## Model: bilayer graphene without its dimer sites

Take one valley, zero magnetic field and equal site energies, set to zero. Keep in-plane hopping (velocity $v$) and the interlayer dimer coupling $\gamma_1>0$. Write $p_x+ip_y=pe^{i\theta}$ with $0<vp<\gamma_1$. Block $A$ holds the two non-dimer sites, block $B$ the two dimer sites:

$$H_{AA}=0,\quad H_{AB}=vp\begin{pmatrix}e^{-i\theta}&0\\0&e^{i\theta}\end{pmatrix},\quad H_{BB}=\begin{pmatrix}0&\gamma_1\\\gamma_1&0\end{pmatrix},\quad H_{BA}=H_{AB}^\dagger.$$

For $E\neq\pm\gamma_1$, the $B$ rows of $H\psi=E\psi$ give $b=(E-H_{BB})^{-1}H_{BA}a$. The $A$ rows become $H_{\rm eff}(E)a=Ea$, with

$$H_{\rm eff}(E)=H_{AA}+H_{AB}(E-H_{BB})^{-1}H_{BA}=\frac{v^2p^2}{E^2-\gamma_1^2}\begin{pmatrix}E&\gamma_1e^{-2i\theta}\\\gamma_1e^{2i\theta}&E\end{pmatrix}.$$

Its eigenvalues are $\lambda_s(E)=v^2p^2/(E-s\gamma_1)$, $s=\pm1$.

**Goal:** the upper conduction band at assumed values $\gamma_1=$ 0.4 eV and $vp=$ 0.1 eV.

## Wrong attempt

**This answer is wrong.**

1. At $p=0$ the band starts at $\gamma_1$, so choose $E_0=\gamma_1+\delta$, with an assumed $\delta=$ 0.01 eV.
2. Replace $H_{\rm eff}(E)$ by $H_{\rm eff}(E_0)$.
3. Read off $E=\lambda_+(E_0)=v^2p^2/\delta=$ 1.00 eV.

**Predict:** what happens if $\delta$ is halved?

## Symptom and faulty line

The answer doubles, to 2.00 eV, though $H$ has not changed. It also disagrees with the energy $E_0=$ 0.410 eV that was put in.

Line 2 is at fault: $E_0$ lies near the pole of $(E-H_{BB})^{-1}$ at $\gamma_1$, where $\lambda_+$ has slope $-v^2p^2/\delta^2=$ −100.

**Predict:** which equation results if $E$ stays free?

## Mended derivation

Setting $E=\lambda_s(E)$ gives $E(E-s\gamma_1)=v^2p^2$. The root above $\gamma_1$ has $s=+1$:

$$E_+=\frac{\gamma_1}{2}+\sqrt{\frac{\gamma_1^2}{4}+v^2p^2}.$$

This gives 0.424 eV.

**Predict:** how much of this state sits in $A$?

Since $b^\dagger b=-a^\dagger H_{\rm eff}'(E)a$, the weight is

$$Z=\frac{1}{1-\langle H_{\rm eff}'(E)\rangle}\le1,$$

with the average over normalised $a$ at the eigenvalue. Here $Z=$ 0.0528: the state lies mostly on the removed sites.

For the lower conduction band ($s=-1$), use $E_0=0$, a distance $\gamma_1$ from both poles. With $m=\gamma_1/(2v^2)$, $\lambda_-(0)=v^2p^2/\gamma_1=p^2/2m$. Linearising $H_{\rm eff}$ about zero gives

$$H_{\rm eff}(0)a=ESa,\quad S=1-H_{\rm eff}'(0)=1+\frac{v^2p^2}{\gamma_1^2},\quad E\approx\frac{p^2/2m}{1+v^2p^2/\gamma_1^2}.$$

| Lower conduction band | Energy (eV) |
|---|---|
| $p^2/2m$ | 0.02500 |
| with overlap $S$ | 0.02353 |
| root of $E=\lambda_-(E)$ | 0.02361 |

## Size of the error

Subtracting $E_+=\lambda_+(E_+)$ from the wrong answer gives

$$\lambda_+(E_0)-E_+=(E_+-E_0)\frac{E_+}{\delta}.$$

The guess $E_0$ missed by 13.6 meV. The factor $E_+/\delta=$ 42.4 turns this into an error of 0.576 eV, larger than the correct energy itself.

The plot below shows $\lambda_+(E)$ and the line $E$ against the energy put in, at $\gamma_1=$ 0.4 eV and $vp=$ 0.1 eV. The two cross at the correct energy $E_+$, whereas at the nearby guess $E_0$ the steep curve is already at 1.00 eV, far above the line.

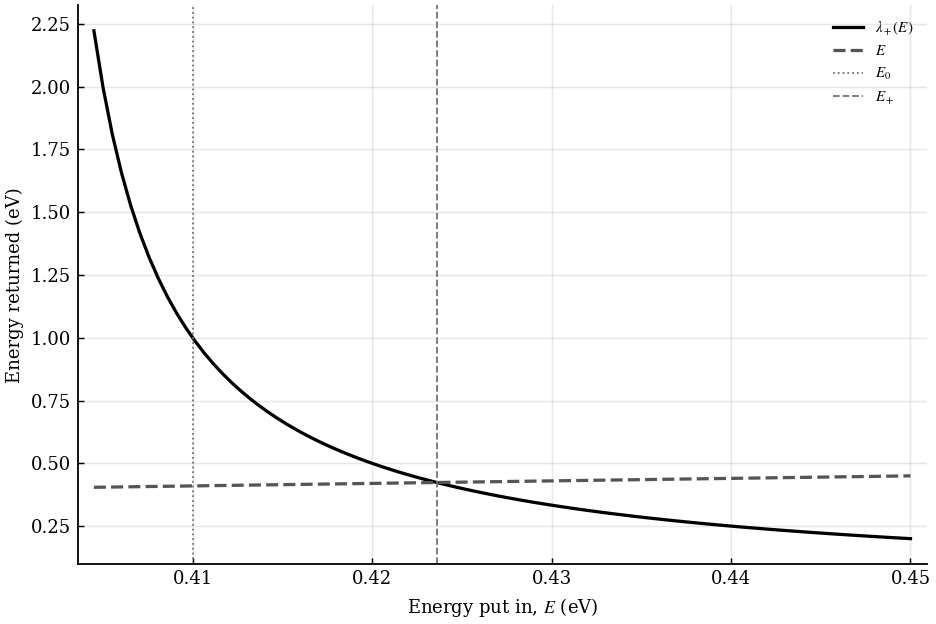

